# If the Weibull modulus of my ground SiC dies changes, how does the three-point strength respond?

I test equal ground SiC dies in bending, with the ground face in tension and the same outer span $L$ in both fixtures. The four-point fixture has an inner span of $L/2$. The Weibull modulus is $m=10$, and I take an assumed four-point characteristic peak stress $\sigma_4$ of 400 MPa.

Suppose a different grinding process changes $m$ to 5, 11, 20 or 40 but leaves $\sigma_4$ the same. Does the three-point characteristic peak stress $\sigma_3$ go up or down, and by how much?

## Answer

**$\sigma_3$ falls when $m$ rises, and rises when $m$ falls.** The response follows from the ratio

$$r(m)=\frac{\sigma_3}{\sigma_4}=\left(\frac{m+2}{2}\right)^{1/m}.$$

### Where the ratio comes from

The premises are:

- Failure starts from one population of surface flaws, spread uniformly over the tensile face, with a two-parameter Weibull strength distribution.
- The stress on that face is uniaxial, uniform across the die width $b$ and proportional to the bending moment. The die beyond the outer supports is free of stress.
- Within each process, the dies for both fixtures share the same $m$ and the same scale stress $\sigma_0$ for a reference area $A_0$.

With peak stress $\sigma_p$, the failure probability is

$$P=1-\exp\left[-\frac{A_{\rm eff}}{A_0}\left(\frac{\sigma_p}{\sigma_0}\right)^m\right],\qquad A_{\rm eff}=\int\left(\frac{\sigma}{\sigma_p}\right)^m dA .$$

The characteristic peak stress is the $\sigma_p$ at which $P=1-1/e$. There the exponent equals $-1$, so $\sigma_p=\sigma_0(A_0/A_{\rm eff})^{1/m}$.

Let $x$ be the distance from an outer support. In three-point bending the stress rises linearly to the centre:

$$A_3=2b\int_0^{L/2}\left(\frac{2x}{L}\right)^m dx=\frac{bL}{m+1}.$$

In four-point bending it rises linearly over $L/4$ and then stays at its peak across the inner span:

$$A_4=2b\left[\int_0^{L/4}\left(\frac{4x}{L}\right)^m dx+\frac L4\right]=\frac{bL(m+2)}{2(m+1)}.$$

Hence $\sigma_3/\sigma_4=(A_4/A_3)^{1/m}$, which is the ratio above.

### Prediction by reasoning

Raising $m$ does two opposing things:

1. It reduces the weight of every stressed region below peak stress. The inner span of the four-point test keeps its full weight, so the area ratio $A_4/A_3=1+m/2$ grows. This pushes $r$ up.
2. It makes strength less sensitive to area, through the exponent $1/m$. This pushes $r$ down.

Doubling $m$ shows which one wins. Write

$$r(2m)=\left(\sqrt{1+m}\right)^{1/m},\qquad r(m)=\left(1+\frac m2\right)^{1/m}.$$

Since $(1+m/2)^2=1+m+m^2/4>1+m$, the second effect wins and $r(2m)<r(m)$. The growing area ratio still limits the fall: $1+m>1+m/2$ gives $\ln r(2m)>\tfrac12\ln r(m)$. Together,

$$\tfrac12\ln r(m)<\ln r(2m)<\ln r(m).$$

At $m=10$ the ratio is 1.20, so $\sigma_3$ starts at 478 MPa. The inequality then brackets three of your cases:

- **$m=20$:** one doubling, so $\sigma_3$ drops, but stays above $\sigma_4\sqrt{r(10)}$, or 437 MPa.
- **$m=40$:** two doublings, so $\sigma_3$ drops further, but stays above $\sigma_4\,r(10)^{1/4}$, or 418 MPa.
- **$m=5$:** one halving, so $\sigma_3$ rises, but stays below $\sigma_4\,r(10)^2$, or 572 MPa.

For a small change, use the slope:

$$\frac{d\ln r}{dm}=\frac{1}{m^2}\left[\frac{m}{m+2}-\ln\left(1+\frac m2\right)\right].$$

It is negative for every $m>0$. With $u=m/2$, the functions $\ln(1+u)$ and $u/(1+u)$ both start at zero, and the first has the larger derivative, $1/(1+u)$ against $1/(1+u)^2$. At $m=10$, one extra unit of $m$ should therefore lower $\sigma_3$ by about 0.96 %.

### Calculation

The full formula, with $\sigma_4$ held fixed, gives:

| $m$ | $A_4/A_3$ | $\sigma_3/\sigma_4$ | $\sigma_3$ (MPa) | Change in $\sigma_3$ (%) |
|---:|---:|---:|---:|---:|
| 5 | 3.50 | 1.285 | 514 | 7.4 |
| 10 | 6 | 1.196 | 478 | reference |
| 11 | 6.50 | 1.185 | 474 | -0.9 |
| 20 | 11 | 1.127 | 451 | -5.8 |
| 40 | 21 | 1.079 | 432 | -9.8 |

All the signs agree with the reasoning, and the three bracketed values lie inside their bounds. For $m=11$ the full fall is 0.90 %, against the slope estimate of 0.96 %.

The response is also bounded for any other change of $m$. Because $r$ decreases from $e^{1/2}$ as $m\to0$ to 1 as $m\to\infty$, $\sigma_3$ stays between 400 and 659 MPa.

The decrease of $\sigma_3$ between these bounds is plotted against $m$, with $\sigma_4$ held at 400 MPa. The curve is steep at small $m$ and flattens towards $\sigma_4$ at large $m$. From your current $m=10$, a given change in $m$ therefore shifts $\sigma_3$ more on the way down than on the way up.

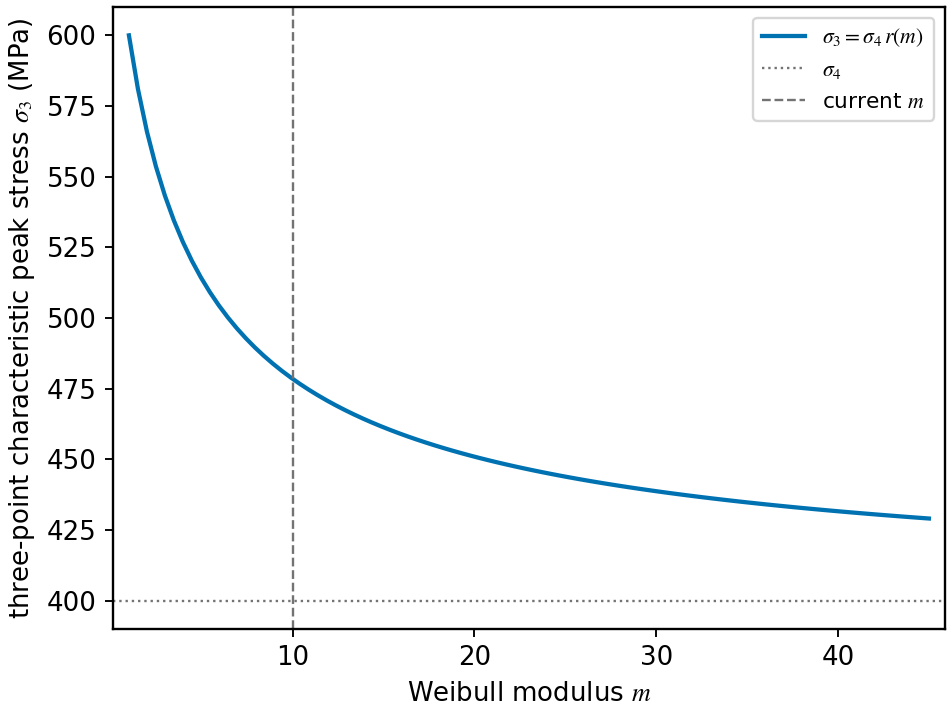

If you hold $\sigma_3$ fixed instead, the sign reverses, because $\sigma_4=\sigma_3/r$. Going from $m=10$ to $m=20$ then raises $\sigma_4$ by 6.1 %.